\section{Gate-dependent access resistance disguised as channel length}

\subsection{Premises and general statement}

Consider an $n$-channel, bottom-gate staggered InGaZnO thin-film transistor with its source and drain electrodes on the side of the film opposite the gate. Let $V=V_{\mathrm{GS}}-V_{\mathrm{T}}>0$ be the overdrive, and take the limit of vanishing drain voltage, so that $V$ is the same everywhere along the channel. The drawn gap between the electrodes is $L_{\mathrm m}$ and the physical gap is $L=L_{\mathrm m}-\Delta L$. Across a set of transistors that differ in $L_{\mathrm m}$ alone, let the total resistance be
\begin{equation}
R(L_{\mathrm m},V)=R_{\mathrm{SD}}(V)+\frac{L_{\mathrm m}-\Delta L}{kV},
\qquad k=W\mu C_{\mathrm{ox}},
\label{eq:total}
\end{equation}
with width $W$, mobility $\mu$ and gate capacitance per area $C_{\mathrm{ox}}$, all independent of $V$. If the access resistance is $R_{\mathrm{SD}}=R_0+a/V$ with constant $R_0$ and $a$, then
\begin{equation}
R=R_0+\frac{L_{\mathrm m}-L^{*}}{kV},
\qquad L^{*}=\Delta L-ka .
\label{eq:cross}
\end{equation}
Plotted against $L_{\mathrm m}$, the lines for all overdrives pass through the point $(L^{*},R_0)$. Two lines with $V_1\neq V_2$ differ by $(L_{\mathrm m}-L^{*})(1/V_1-1/V_2)/k$, so they have no other common point.

The converse also holds. If the lines of Eq.~\eqref{eq:total} share a point $(L^{*},R^{*})$ at every $V$, then inserting that point gives $R_{\mathrm{SD}}=R^{*}+(\Delta L-L^{*})/(kV)$. A common crossing is therefore equivalent to an access resistance that is linear in $1/V$.

\subsection{A model with two nodes}

Let each contact inject at a single point, a distance $s$ behind the electrode edge. A gate-independent resistance $R_{\mathrm v}$ connects the electrode, through the film, to the accumulation layer at this point. From there the current runs along the accumulation layer to the electrode edge. This access segment has the same width, capacitance and threshold as the channel but its own mobility $\mu_{\mathrm a}$. The conductances of the injection path, the access segment and the channel are
\begin{equation}
g_{\mathrm v}=\frac{1}{R_{\mathrm v}},\qquad
g_{\mathrm a}=\frac{k_{\mathrm a}V}{s},\qquad
g_{\mathrm c}=\frac{kV}{L},\qquad
k_{\mathrm a}=W\mu_{\mathrm a}C_{\mathrm{ox}} .
\end{equation}

The two contacts are alike, so the middle of the channel lies at half the drain voltage $V_{\mathrm D}$, and half the transistor suffices. Its unknowns are the potentials $\varphi_1$ at the injection point and $\varphi_2$ at the electrode edge, measured from the source. The half channel has conductance $2g_{\mathrm c}$, and current conservation at the two nodes reads
\begin{equation}
\begin{pmatrix}
g_{\mathrm v}+g_{\mathrm a} & -g_{\mathrm a}\\
-g_{\mathrm a} & g_{\mathrm a}+2g_{\mathrm c}
\end{pmatrix}
\begin{pmatrix}\varphi_1\\ \varphi_2\end{pmatrix}
=
\begin{pmatrix}0\\ g_{\mathrm c}V_{\mathrm D}\end{pmatrix}.
\label{eq:nodes}
\end{equation}
The determinant is $D=g_{\mathrm v}g_{\mathrm a}+2g_{\mathrm v}g_{\mathrm c}+2g_{\mathrm a}g_{\mathrm c}$, and $\varphi_1=g_{\mathrm a}g_{\mathrm c}V_{\mathrm D}/D$. The current is $g_{\mathrm v}\varphi_1$, which gives
\begin{equation}
R=\frac{V_{\mathrm D}}{g_{\mathrm v}\varphi_1}
=\frac{2}{g_{\mathrm v}}+\frac{2}{g_{\mathrm a}}+\frac{1}{g_{\mathrm c}}
=2R_{\mathrm v}+\frac{2s}{k_{\mathrm a}V}+\frac{L_{\mathrm m}-\Delta L}{kV}.
\label{eq:model}
\end{equation}
Comparison with the general form identifies
\begin{equation}
R_0=2R_{\mathrm v},\qquad a=\frac{2s}{k_{\mathrm a}},\qquad
L^{*}=\Delta L-2s\,\frac{\mu}{\mu_{\mathrm a}} .
\label{eq:ident}
\end{equation}
For $\mu_{\mathrm a}=\mu$ the shift $ka$ is the length $2s$ of the accumulation layer traversed behind the two electrode edges. For $\mu_{\mathrm a}\neq\mu$ it is the length of channel that has the same resistance as the two access segments.

\subsection{Numbers}

The parameters of this model transistor are assumed: $W=$ 50 $\mu$m, $\mu=$ 10 cm$^2$/(V\,s), $\mu_{\mathrm a}=$ 5 cm$^2$/(V\,s), $C_{\mathrm{ox}}=$ 30 nF/cm$^2$, $s=$ 0.6 $\mu$m, $\Delta L=$ 0.4 $\mu$m and $R_{\mathrm v}=$ 2 k$\Omega$. They give $k=$ 15 $\mu$m\,$\mu$A/V$^2$, $a=$ 160 k$\Omega$\,V and $ka=$ 2.40 $\mu$m. Equation~\eqref{eq:model} then yields the following resistances for two drawn lengths.

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $R$ (k$\Omega$), $L_{\mathrm m}=$ 5 $\mu$m & $R$ (k$\Omega$), $L_{\mathrm m}=$ 20 $\mu$m & $R_{\mathrm{SD}}$ (k$\Omega$)\\
\hline
5 & 97.3 & 297 & 36\\
10 & 50.7 & 151 & 20\\
20 & 27.3 & 77.3 & 12\\
\hline
\end{tabular}
\end{center}

The straight lines through the first and second rows of total resistances meet at $L_{\mathrm m}=$ −2 $\mu$m and $R=$ 4 k$\Omega$. Those through the second and third rows meet at −2 $\mu$m and 4 k$\Omega$. Equation~\eqref{eq:ident} gives the same point, $L^{*}=$ −2 $\mu$m and $R_0=$ 4 k$\Omega$.

The common crossing of the straight lines appears when $R$ from Eq.~\eqref{eq:model} is plotted against $L_{\mathrm m}$ at $V=$ 5, 10 and 20 V, with the other parameters as assumed above and the lines extrapolated to the left of $L_{\mathrm m}=\Delta L$. At $L_{\mathrm m}=\Delta L$, where the physical gap vanishes, the lines are still apart, and their heights are the access resistances $R_{\mathrm{SD}}(V)$ of the table. They meet only at $L^{*}$, a distance $ka=$ 2.40 $\mu$m further to the left, at the height $R_0$.

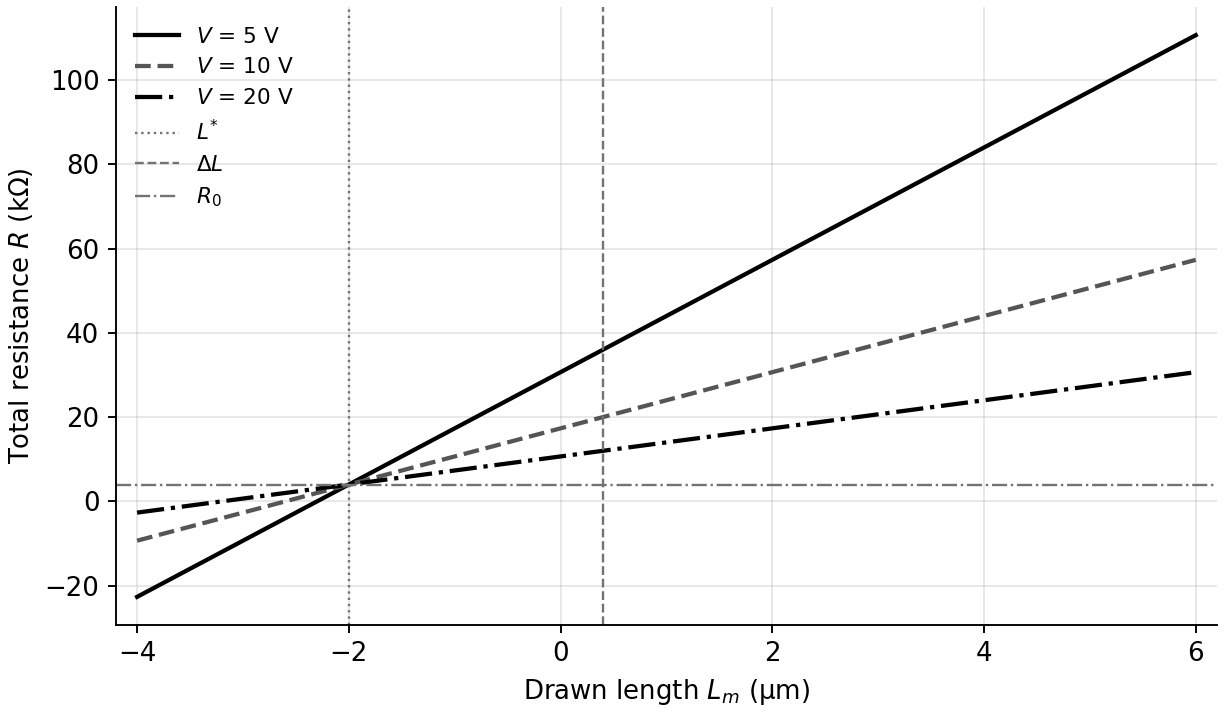

\subsection{What the intersection method reports}

The intersection method assumes a gate-independent access resistance. It therefore reads the abscissa of the crossing as the length correction and the ordinate as the access resistance:
\begin{equation}
\Delta L_{\mathrm{app}}=\Delta L-ka,\qquad
L_{\mathrm{app}}=L_{\mathrm m}-\Delta L_{\mathrm{app}}=L+ka,\qquad
R_{\mathrm{SD,app}}=R_0 .
\end{equation}
For positive $a$ the reported channel is too long by $ka$, and the reported access resistance is too small by $a/V$. At $V=$ 10 V the model transistor has an access resistance of 20 k$\Omega$, while the method reports 4 k$\Omega$. The missing 16 k$\Omega$ is booked as 2.40 $\mu$m of channel. The slope $\partial R/\partial L_{\mathrm m}=1/(kV)$ does not contain $a$, so $k$ is extracted correctly.

A sharp common crossing does not reveal the error. For any constant $\delta$, the replacement
\begin{equation}
a\to a+\delta,\qquad \Delta L\to\Delta L+k\delta
\label{eq:inv}
\end{equation}
leaves $R(L_{\mathrm m},V)$ unchanged at every length and overdrive. Resistance data of this form thus fix $R_0$, $k$ and $\Delta L-ka$, but not $a$ and $\Delta L$ separately. An independent measurement of the physical gap supplies $\Delta L$ and hence
\begin{equation}
a=\frac{\Delta L-L^{*}}{k}.
\end{equation}

\subsection{Why one injection point per contact}

Add to each contact a second injection resistance $R_{\mathrm v}$, placed at the electrode edge. With $u=s/(k_{\mathrm a}V)$, each contact is now $R_{\mathrm v}$ in parallel with $R_{\mathrm v}+u$, so that
\begin{equation}
R_{\mathrm{SD}}=\frac{2R_{\mathrm v}(R_{\mathrm v}+u)}{2R_{\mathrm v}+u},
\qquad
\frac{d^2R_{\mathrm{SD}}}{du^2}=-\frac{4R_{\mathrm v}^2}{(2R_{\mathrm v}+u)^3}\neq 0 .
\end{equation}
Since $u$ is proportional to $1/V$, this access resistance is not linear in $1/V$. By the converse proved above, the lines then have no common crossing. With a single injection point the whole access current traverses the full segment $s$ at every overdrive, and the segment acts as a fixed additional length of channel.